# Effect variances in a strip-plot experiment on clean and polysilicon deposition

## Layout and conventions

I have a wet-bench clean followed by LPCVD polysilicon, and both steps process wafers in batches. I run $R$ clean batches of $C$ wafers each. After the clean I regroup the wafers into $C$ deposition batches of $R$ wafers, so that each deposition batch receives one wafer from each clean batch. The wafers then fill an $R\times C$ table: row $i$ is a clean batch, column $j$ is a deposition batch, and each cell holds one wafer with response $y_{ij}$, here the polysilicon thickness.

One two-level factor belongs to each step. The clean factor has the coded level $x_i=\pm1$, set for a whole row. The deposition factor has the coded level $z_j=\pm1$, set for a whole column. Both are balanced, so $R$ and $C$ are even and

$$\sum_i x_i=0,\qquad \sum_j z_j=0 .$$

I write the response as

$$y_{ij}=\mu+\tfrac12\theta_1x_i+\tfrac12\theta_2z_j+\tfrac12\theta_{12}x_iz_j+u_{ij},$$

where $u_{ij}$ is the deviation that the wafer would carry at any setting of the factors. With this coding $\theta_1$ is the mean at the high clean level minus the mean at the low one, and $\theta_2$ is the same for deposition. The clean effect is $\theta_1+\theta_{12}$ at $z=+1$ and $\theta_1-\theta_{12}$ at $z=-1$. So $\theta_{12}$ is *half* the difference between these two effects. If I left out the half, the variance of the interaction would be four times as large.

The estimates are differences of averages over half the wafers each:

$$\hat\theta_1=\frac{2}{RC}\sum_{ij}x_iy_{ij},\qquad
\hat\theta_2=\frac{2}{RC}\sum_{ij}z_jy_{ij},\qquad
\hat\theta_{12}=\frac{2}{RC}\sum_{ij}x_iz_jy_{ij}.$$

Balance removes the other terms of the response. In $\hat\theta_1$, for example, $\mu$ is multiplied by $\sum x_i=0$, while $\theta_2$ and $\theta_{12}$ are multiplied by sums that contain $\sum z_j=0$. What remains is $\theta_1$ plus the same contrast of the deviations $u_{ij}$. The other two estimates work the same way.

For the deviations I use three components,

$$u_{ij}=r_i+c_j+e_{ij},$$

with variances $\sigma_R^2$ for clean batches, $\sigma_C^2$ for deposition batches and $\sigma_e^2$ for whatever belongs to the single cell. The claim to be derived is

$$\boxed{\begin{aligned}
\operatorname{Var}\hat\theta_1&=4\left(\frac{\sigma_R^2}{R}+\frac{\sigma_e^2}{RC}\right),\\
\operatorname{Var}\hat\theta_2&=4\left(\frac{\sigma_C^2}{C}+\frac{\sigma_e^2}{RC}\right),\\
\operatorname{Var}\hat\theta_{12}&=\frac{4\sigma_e^2}{RC}.
\end{aligned}}$$

## First derivation: follow each batch through the averages

Here the levels $x_i,z_j$ are fixed and the deviations are random. All $r_i$, $c_j$ and $e_{ij}$ have mean zero and are mutually uncorrelated, with the variances just named. For each effect I split the wafers into a plus group and a minus group of $RC/2$ wafers and ask what each component does to the difference of the two group averages.

**Clean effect.** The plus group consists of $R/2$ whole rows, and so does the minus group.

- The row terms average over $R/2$ different batches in each group. Each average has variance $\sigma_R^2/(R/2)=2\sigma_R^2/R$. The groups share no row, so the difference has variance $4\sigma_R^2/R$.
- Each column has $R/2$ wafers in the plus group and $R/2$ in the minus group. Both averages therefore contain the same quantity $\frac1C\sum_jc_j$, and it cancels in the difference.
- The cell terms average over $RC/2$ different wafers in each group. Each average has variance $2\sigma_e^2/(RC)$, and the difference has variance $4\sigma_e^2/(RC)$.

The row and cell contributions are uncorrelated, so their variances add. That gives the first line of the claim.

**Deposition effect.** The groups are now $C/2$ whole columns each. Every row has $C/2$ wafers in each group, so the row terms cancel. The column terms give two averages of variance $2\sigma_C^2/C$, hence $4\sigma_C^2/C$ for their difference. The cell terms again give $4\sigma_e^2/(RC)$. The sum is the second line.

**Interaction.** The plus group holds the cells with $x_iz_j=+1$, and the minus group those with $x_iz_j=-1$. In a row with $x_i=+1$ the plus cells are the $C/2$ columns with $z_j=+1$. In a row with $x_i=-1$ they are the $C/2$ columns with $z_j=-1$. Either way the row is split evenly, and $r_i$ cancels. The same count with rows and columns exchanged splits every column evenly, and $c_j$ cancels. The cell terms are left, with variance $4\sigma_e^2/(RC)$. That is the third line.

The same bookkeeping gives the variance of a clean effect at one deposition level. The estimate $\hat\theta_1+\hat\theta_{12}$ compares the two clean levels within the $C/2$ columns at $z=+1$. The row terms contribute $4\sigma_R^2/R$ as before, the column terms cancel, and each group now has $RC/4$ wafers. So

$$\operatorname{Var}(\hat\theta_1+\hat\theta_{12})=4\left(\frac{\sigma_R^2}{R}+\frac{2\sigma_e^2}{RC}\right).$$

This equals $\operatorname{Var}\hat\theta_1+\operatorname{Var}\hat\theta_{12}$, so the two estimates are uncorrelated.

## Second derivation: random assignment on a fixed table

Now I exchange the roles. The deviations $u_{ij}$ form a fixed table of unknown numbers, and the randomness comes from how I assign the levels. I draw $x$ with equal probability from all vectors with $R/2$ entries $+1$ and $R/2$ entries $-1$. I draw $z$ in the same way for the columns, independently of $x$.

**Moments of the assignment.** By symmetry $E[x_i]=0$, and $x_i^2=1$. All pairs $i\neq k$ have one common value $\rho=E[x_ix_k]$. Squaring $\sum_ix_i=0$ and taking the expectation gives

$$0=R+R(R-1)\rho\quad\Rightarrow\quad\rho=-\frac{1}{R-1}.$$

Both cases fit in one matrix,

$$E[xx^{\mathsf T}]=\frac{R}{R-1}P_R,\qquad P_R=I-\frac1R\mathbf 1\mathbf 1^{\mathsf T},$$

where $P_R$ subtracts the mean from a vector of length $R$. It is symmetric and satisfies $P_R^2=P_R$. For the columns $E[zz^{\mathsf T}]=\frac{C}{C-1}P_C$.

**Clean effect.** Let $\bar u_{i\cdot}$ be the row means of the table, $\bar u_{\cdot j}$ its column means and $\bar u$ its overall mean. The error of the estimate is $\hat\theta_1-\theta_1=\frac2R\sum_ix_i\bar u_{i\cdot}$. Its mean over assignments is zero, and its variance is

$$\operatorname{Var}(\hat\theta_1\mid u)=\frac{4}{R^2}\,\frac{R}{R-1}\sum_i(\bar u_{i\cdot}-\bar u)^2=\frac{4M_R}{R},
\qquad M_R=\frac{1}{R-1}\sum_i(\bar u_{i\cdot}-\bar u)^2 .$$

**Deposition effect.** Exchanging rows and columns gives

$$\operatorname{Var}(\hat\theta_2\mid u)=\frac{4M_C}{C},\qquad M_C=\frac{1}{C-1}\sum_j(\bar u_{\cdot j}-\bar u)^2 .$$

**Interaction.** The error is $\frac{2}{RC}\,x^{\mathsf T}Uz$, with $U$ the matrix of the $u_{ij}$. Its mean is zero, because $x$ and $z$ are independent with mean zero. For the square I average over $z$ first and then over $x$:

$$E\big[(x^{\mathsf T}Uz)^2\big]=\frac{C}{C-1}E\big[x^{\mathsf T}UP_CU^{\mathsf T}x\big]
=\frac{RC}{(R-1)(C-1)}\operatorname{tr}\!\big(P_RUP_CU^{\mathsf T}\big).$$

Since $P_R$ and $P_C$ are symmetric and equal to their squares, the trace is the sum of squares of the entries of $P_RUP_C$. These entries are

$$d_{ij}=u_{ij}-\bar u_{i\cdot}-\bar u_{\cdot j}+\bar u .$$

Therefore

$$\operatorname{Var}(\hat\theta_{12}\mid u)=\frac{4M_e}{RC},\qquad M_e=\frac{1}{(R-1)(C-1)}\sum_{ij}d_{ij}^2 .$$

**The same form for a fixed table.** I define components of the table itself by

$$v_e=M_e,\qquad v_R=M_R-\frac{M_e}{C},\qquad v_C=M_C-\frac{M_e}{R}.$$

Substituted into the three results, they give the claim with $v_R,v_C,v_e$ in place of $\sigma_R^2,\sigma_C^2,\sigma_e^2$. No distribution of the deviations has entered so far.

**From the table to the process.** Now let the table itself be drawn from $u_{ij}=r_i+c_j+e_{ij}$, independently of the assignment. The law of total variance reads

$$\operatorname{Var}\hat\theta=E\big[\operatorname{Var}(\hat\theta\mid u)\big]+\operatorname{Var}\big(E[\hat\theta\mid u]\big).$$

The second term is zero, because for every table the mean over assignments is the true effect. The first term needs the expectations of $M_R$, $M_C$ and $M_e$.

- The row means are $r_i+\bar e_{i\cdot}$ plus a constant common to all rows. $M_R$ is thus the sample variance of $R$ uncorrelated quantities of equal variance, and $E[M_R]=\sigma_R^2+\sigma_e^2/C$.
- In the same way $E[M_C]=\sigma_C^2+\sigma_e^2/R$.
- In $d_{ij}$ the row and column terms drop out. What is left of $e_{ij}$ has variance $\sigma_e^2(1-\frac1R)(1-\frac1C)$, the diagonal entry of the two centring operations together. Summed over $RC$ cells this is $(R-1)(C-1)\sigma_e^2$, so $E[M_e]=\sigma_e^2$.

Inserting these into $4M_R/R$, $4M_C/C$ and $4M_e/(RC)$ gives the three lines of the claim again.

**A table small enough to enumerate.** I take $R=4$, $C=2$ and these made-up deviations in nm:

| Clean batch | Deposition batch 1 | Deposition batch 2 |
|---|---|---|
| 1 | 3 | 1 |
| 2 | 0 | -2 |
| 3 | 1 | 2 |
| 4 | -1 | 0 |

There are 12 balanced assignments. Averaging the squared error over all of them gives 2.17 nm² for the clean effect, 0.250 nm² for the deposition effect and 0.750 nm² for the interaction. The formulas with $v_R$ = 1.42 nm², $v_C$ = −0.250 nm² and $v_e$ = 1.50 nm² return the same three values. Here $v_C$ is negative. That is allowed, since $v_C$ is a difference of two mean squares and not itself a variance.

## Numbers for a model process

I plan $R$ = 8 clean batches and $C$ = 4 deposition batches. For a model process I assume standard deviations of the thickness of $\sigma_R$ = 0.6 nm, $\sigma_C$ = 0.9 nm and $\sigma_e$ = 0.5 nm. The square roots of the three variances are then:

| Effect | Standard error (nm) |
|---|---|
| Clean | 0.460 |
| Deposition | 0.917 |
| Interaction | 0.177 |

In this model the interaction has the smallest standard error and the deposition effect the largest.

Dividing the first two lines of the claim by the third gives

$$\frac{\operatorname{Var}\hat\theta_1}{\operatorname{Var}\hat\theta_{12}}=1+\frac{C\sigma_R^2}{\sigma_e^2},\qquad
\frac{\operatorname{Var}\hat\theta_2}{\operatorname{Var}\hat\theta_{12}}=1+\frac{R\sigma_C^2}{\sigma_e^2}.$$

If I judged all three effects by the interaction's standard error, I would understate the error of the clean effect by a factor of 2.60 and that of the deposition effect by a factor of 5.19.

More deposition batches at fixed $R$ lower the cell term in the clean effect but leave $4\sigma_R^2/R$ in place. The standard error of the clean effect therefore cannot fall below $2\sigma_R/\sqrt R$ = 0.424 nm unless I run more clean batches.

The standard errors of the three effects are plotted against $C$, with $R$ = 8, $\sigma_R$ = 0.6 nm, $\sigma_C$ = 0.9 nm and $\sigma_e$ = 0.5 nm held fixed; only even $C$ correspond to balanced plans. The clean curve flattens towards its floor, while the deposition and interaction curves keep falling. The deposition curve meets the clean curve at $C$ = 18, and beyond that the clean effect has the largest standard error.

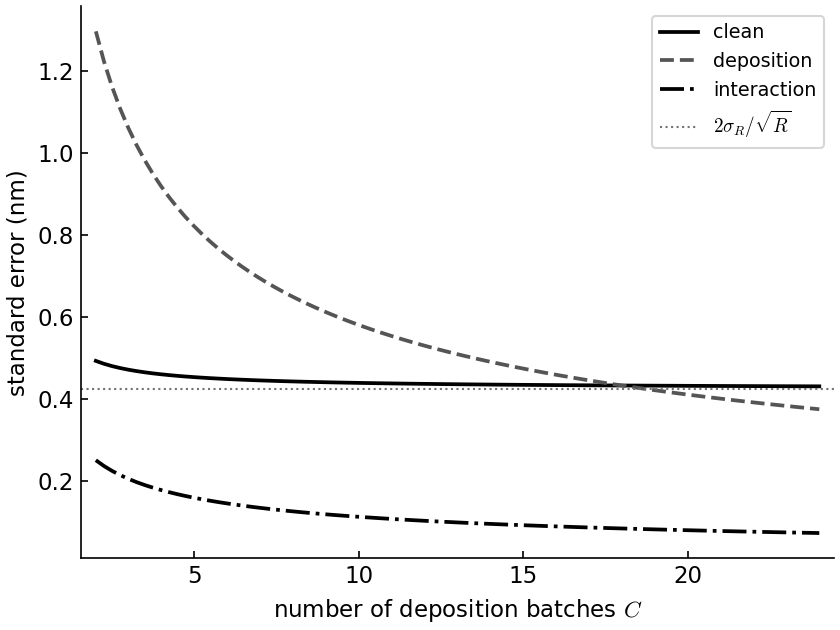

## What each route assumes

**Both routes** use the complete crossing with one wafer per cell, balanced levels, and factors that shift the response without changing the deviations $u_{ij}$. Neither uses a normal distribution.

**The first route** takes the levels as given and puts all the randomness into the process. It needs $r_i$, $c_j$ and $e_{ij}$ to have mean zero at the levels actually assigned, to be mutually uncorrelated, and to have one common variance within each class. It does not ask how the levels were chosen.

**The second route** puts the randomness into the assignment. For a fixed table it needs equally likely balanced assignments, drawn independently for the two steps and without regard to the deviations. The wafers must also have their cells before the levels are drawn, so that the table does not depend on the draw. The deviations may be correlated, may drift and may have unequal spreads. The price is that $v_R$, $v_C$ and $v_e$ describe this one table. To turn them into $\sigma_R^2$, $\sigma_C^2$ and $\sigma_e^2$ I need the component model of the first route after all.

A drift in the clean shows the difference. Let $u_{ij}=\delta\,i$, with $i$ the running order of the clean batches. Suppose I run all high levels first. The mean running order of the high batches is then $R/2$ below that of the low ones, and $\hat\theta_1$ is off by $-\delta R/2$. The first route's premise of mean zero at the assigned levels is violated, and its variance formula says nothing about this error.

With random assignment the estimate is unbiased over the draws. The running orders $1,\dots,R$ have sample variance $R(R+1)/12$, so $M_R=\delta^2R(R+1)/12$ and

$$\operatorname{Var}(\hat\theta_1\mid u)=\frac{4M_R}{R}=\frac{\delta^2(R+1)}{3}.$$

The squared error of the ordered plan exceeds this by

$$\frac{\delta^2R^2}{4}-\frac{\delta^2(R+1)}{3}=\frac{\delta^2(3R+2)(R-2)}{12},$$

which is positive for every even $R>2$. For this drift, drawing the order of the clean levels at random lowers the mean squared error as soon as I have four clean batches.